# Inductance matrix of two coupled lines from their capacitance matrix

**Question**

I have two parallel copper lines of unequal width above a wide ground plane. Silicon dioxide with relative permittivity $\varepsilon_r=$ 3.9 fills all the space above the plane around the lines. I treat the copper and the plane as perfect conductors and the oxide as lossless and nonmagnetic. The capacitances per length, with the oxide in place, are given as:

| Between | Capacitance per length |
|---|---|
| line 1 and plane, $C_{1g}$ | 90 pF/m |
| line 2 and plane, $C_{2g}$ | 60 pF/m |
| line 1 and line 2, $C_c$ | 50 pF/m |

I need:

1. the inductance matrix per length, with the plane as return conductor;
2. the inductance per length of the loop in which current goes out on line 1 and comes back on line 2;
3. the travel time of a signal along 1 mm of the pair.

I know that $LC=\mu\varepsilon$ for a single line, so I divided $\mu\varepsilon$ by each entry of the capacitance matrix. That gave 310 nH/m for line 1, but a mutual inductance of −868 nH/m, and the minus sign looks wrong. What should I do instead?

**Answer**

Invert the matrix as a whole. The relation for several lines is a matrix product, $\mathbf L\mathbf C=\mu\varepsilon\,\mathbf 1$, and it follows from the fact that the electric and magnetic problems are the same boundary-value problem.

### Why the matrices are inverse to each other

Let the lines run along $z$. Voltages $V_i$ are measured from the plane, currents $I_i$ are positive along $+z$, and the plane carries the return current $-(I_1+I_2)$. The normal $\mathbf n$ points out of a conductor, and $\mathbf t=\hat{\mathbf z}\times\mathbf n$ runs counterclockwise around it.

**Electric problem.** In the oxide the potential obeys $\nabla^2\phi=0$, with $\phi=V_i$ on line $i$, and $\phi=0$ on the plane and at infinity. Gauss's law gives the charge per length, which is linear in the voltages:

$$Q_i=-\varepsilon\oint_i\frac{\partial\phi}{\partial n}\,dl=\sum_j C_{ij}V_j .$$

**Magnetic problem.** Write $\mathbf B=\nabla\times(A\hat{\mathbf z})=\nabla A\times\hat{\mathbf z}$. There is no current in the oxide, so $\nabla^2A=0$ there. A perfect conductor carries its current on the surface, where $\mathbf B\cdot\mathbf n=\partial A/\partial t=0$, with $\partial/\partial t$ here the derivative along $\mathbf t$. Hence $A$ is constant on each conductor. Set $A=0$ on the plane and at infinity.

The flux per length between line $i$ and the plane is then $\Phi_i=A_i$, the value of $A$ on that line. The tangential field is $\mathbf B\cdot\mathbf t=-\partial A/\partial n$, so Ampère's law gives

$$I_i=-\frac1\mu\oint_i\frac{\partial A}{\partial n}\,dl .$$

Now compare the two problems. $A$ satisfies the same equation as $\phi$, with boundary values $\Phi_j$ in place of $V_j$. The solution is unique, so the integral $-\oint_i(\partial A/\partial n)\,dl$ equals $\sum_j C_{ij}\Phi_j/\varepsilon$. Therefore

$$\mathbf I=\frac{1}{\mu\varepsilon}\,\mathbf C\,\boldsymbol\Phi .$$

The energy per length, $\tfrac12\mathbf V^T\mathbf C\mathbf V=\tfrac{\varepsilon}{2}\int|\nabla\phi|^2\,dS$, is positive for every nonzero $\mathbf V$, so $\mathbf C$ has an inverse. With the definition $\boldsymbol\Phi=\mathbf L\mathbf I$,

$$\mathbf L=\mu\varepsilon\,\mathbf C^{-1}.$$

In a homogeneous dielectric $\phi$ does not depend on $\varepsilon$, so $\mathbf C=\varepsilon_r\mathbf C_0$, where $\mathbf C_0$ is the matrix with vacuum in place of the oxide. With $\mu=\mu_0$ the permittivity cancels:

$$\boxed{\mathbf L=\mu_0\varepsilon_0\,\mathbf C_0^{-1}}$$

### 1. The inductance matrix

First put your capacitances into matrix form. The charge on line 1 is $Q_1=C_{1g}V_1+C_c(V_1-V_2)$, and line 2 follows by exchange of the indexes. So

$$\mathbf C=\begin{pmatrix}C_{1g}+C_c&-C_c\\-C_c&C_{2g}+C_c\end{pmatrix}
=\begin{pmatrix}140&-50\\-50&110\end{pmatrix}\ \text{pF/m}.$$

Division by $\varepsilon_r$ gives

$$\mathbf C_0=\begin{pmatrix}35.9&-12.8\\-12.8&28.2\end{pmatrix}\ \text{pF/m},$$

with determinant 848 pF²/m². The inverse of a 2 × 2 matrix exchanges the diagonal entries, reverses the signs of the others and divides by the determinant:

$$\mathbf L=\frac{\mu_0\varepsilon_0}{\det\mathbf C_0}\begin{pmatrix}C_{0,22}&-C_{0,12}\\-C_{0,12}&C_{0,11}\end{pmatrix}.$$

The prefactor $\mu_0\varepsilon_0=1/c^2$ is 1.11 × 10⁻¹⁷ s²/m². The units work out as (s²/m²)/(F/m) = s²/(F m) = H/m, because 1 H × 1 F = 1 s². The result is

$$\mathbf L=\begin{pmatrix}370&168\\168&471\end{pmatrix}\ \text{nH/m}.$$

The mutual inductance is positive: $C_{0,12}$ is negative, and the inversion reverses its sign.

**What your first number means.** Set $\Phi_2=0$ in $\mathbf I=\mathbf C\boldsymbol\Phi/(\mu\varepsilon)$. The first row becomes $\Phi_1=(\mu\varepsilon/C_{11})I_1$. So your 310 nH/m is the inductance of line 1 when line 2 links no flux. That happens if line 2 is joined to the plane at both ends by perfect conductors that link no flux themselves: the closed loop has no voltage around it, so its flux stays at its initial value of zero. The entry $L_{11}$, in contrast, belongs to $I_2=0$. The matrix connects the two cases:

$$L_{11}-\frac{L_{12}^2}{L_{22}}=\frac{\mu\varepsilon}{C_{11}} .$$

$C_c$ is varied in the plot, with $C_{1g}=$ 90 pF/m, $C_{2g}=$ 60 pF/m and $\varepsilon_r=$ 3.9 held fixed. Without coupling, $L_{11}$ and $\mu\varepsilon/C_{11}$ coincide and $L_{12}$ is zero. As the coupling grows, $L_{12}$ rises and $\mu\varepsilon/C_{11}$ falls further and further below $L_{11}$.

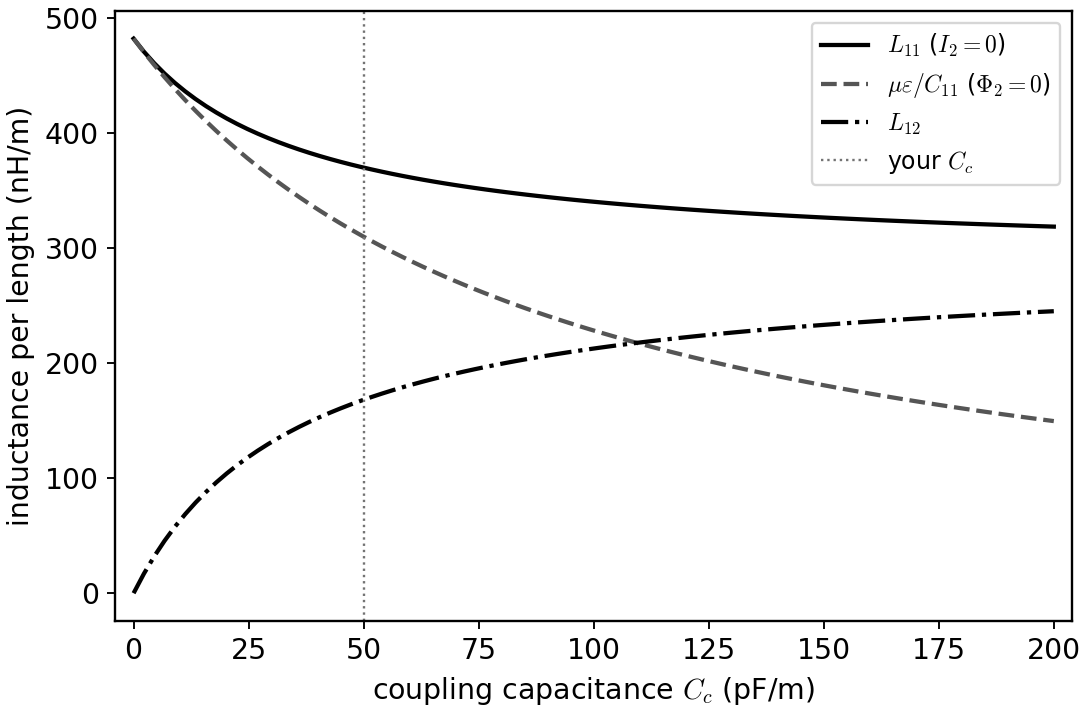

### 2. Out on line 1, back on line 2

Here $I_1=I$ and $I_2=-I$, and the plane carries no net current. The flux between the lines is $\Phi_1-\Phi_2$, so

$$L_\text{pair}=\frac{\Phi_1-\Phi_2}{I}=L_{11}+L_{22}-2L_{12},$$

which is 505 nH/m.

You can check this without inverting a matrix. For opposite charges on the lines and no net charge on the plane, $C_{1g}$ and $C_{2g}$ are in series, and $C_c$ is parallel to them:

$$C_\text{pair}=C_c+\frac{C_{1g}C_{2g}}{C_{1g}+C_{2g}},$$

or 86 pF/m. The pair then acts as a single line, and $\mu\varepsilon/C_\text{pair}$ gives 505 nH/m again.

### 3. Travel time

With $t$ now the time, the lossless line equations are

$$\frac{\partial\mathbf V}{\partial z}=-\mathbf L\frac{\partial\mathbf I}{\partial t},\qquad
\frac{\partial\mathbf I}{\partial z}=-\mathbf C\frac{\partial\mathbf V}{\partial t}.$$

Differentiate the first with respect to $z$ and insert the second:

$$\frac{\partial^2\mathbf V}{\partial z^2}=\mathbf L\mathbf C\,\frac{\partial^2\mathbf V}{\partial t^2}=\frac{\varepsilon_r}{c^2}\,\frac{\partial^2\mathbf V}{\partial t^2}.$$

The product $\mathbf L\mathbf C$ is a multiple of the unit matrix, so both components obey the same wave equation. Whatever the voltages on the two lines, their waves travel at $v=c/\sqrt{\varepsilon_r}$, which is 1.52 × 10⁸ m/s. For the length $\ell=$ 1 mm,

$$\tau=\frac{\ell\sqrt{\varepsilon_r}}{c},$$

which is 6.59 ps.